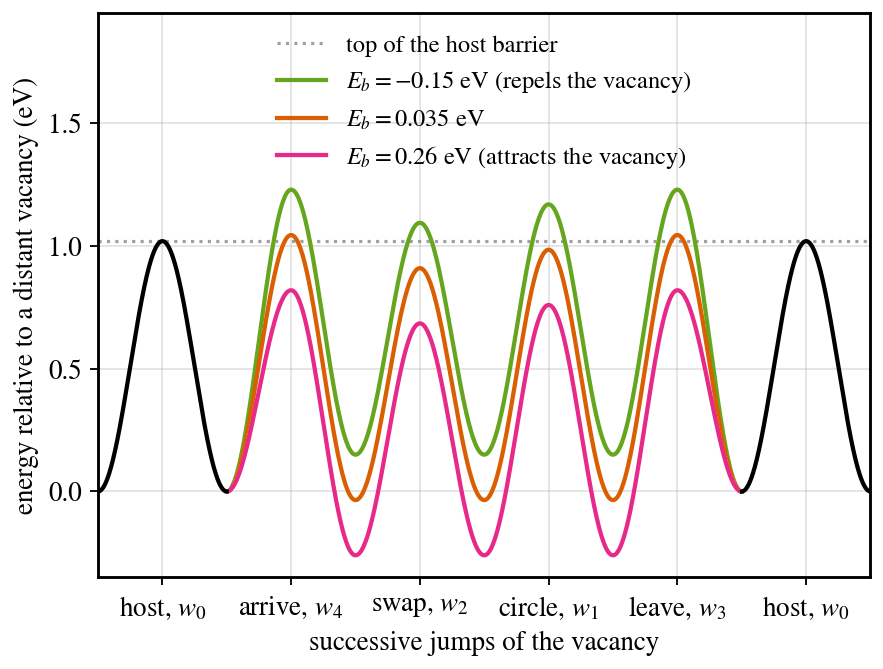

You're right that the magenta solute diffuses fastest, and its low "swap" peak is a good sign of that. The slip is taking the low peak to mean that a vacancy already beside the solute swaps with it sooner. That rate depends on the climb from the well where the vacancy is sitting, not on the peak's height above zero. Follow one vacancy from left to right and measure each climb.

**Arriving.** The vacancy crosses ordinary host and reaches zero energy, where the black curve splits into three. Here the colours really do differ: from the same starting level, magenta has the smallest climb and green the largest.

**Swapping.** Now it sits beside the solute. On magenta, the well is at about −0.26 eV and the swap peak at about 0.69 eV, a climb of 0.95 eV. Repeat that subtraction for green and orange before reading on.

The attraction has lowered well and peak together, so a vacancy in the well swaps no faster.

**Leaving.** Do the same for the "leave" peak, starting from the well on its left. Again the colour makes no difference. In this model, an attractive solute doesn't hold the vacancy longer per visit; it gets visited more often.

How much does that matter? The calculation is for a model solute in a nickel-like fcc host at 843 K, where $k_BT = 0.0726$ eV. The green and magenta wells differ by 0.41 eV, so a vacancy is more likely to be found beside the magenta solute by a factor

$$e^{0.41/0.0726} \approx 280.$$

The swap peaks differ by the same 0.41 eV. Height above zero combines the chance of finding a vacancy in the well with the climb out of it, so it tells you how often the solute swaps overall: 280 times more often on magenta.

Yet the model gives diffusion only about 210 times faster, and the vacancy's next move shows why.

**Coming back.** Stand just to the right of the "leave" peak, at zero energy. The vacancy can go back over the coloured peak or onward over the black one. On magenta, the way back is about 0.2 eV lower, so each such return jump is favoured over a host jump by

$$e^{0.2/0.0726} \approx 16.$$

On green, the comparison with the dotted line goes the other way: returning is harder than moving on.

A returning vacancy can undo the solute's last step. The correlation factor $f$ measures how much of the solute's jumping survives as net diffusion. It falls from 0.471 for green to 0.357 for magenta, and $280 \times 0.357/0.471 \approx 210$.

One caution about using this for real elements: the model changes only the binding energy $E_b$ and keeps the climbs out of the bound wells fixed. Replacing one real solute with another would generally change those climbs as well, so you'd have to measure them afresh, each from its own well.

Run time: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The machine was shared with other jobs, which can slow a run.
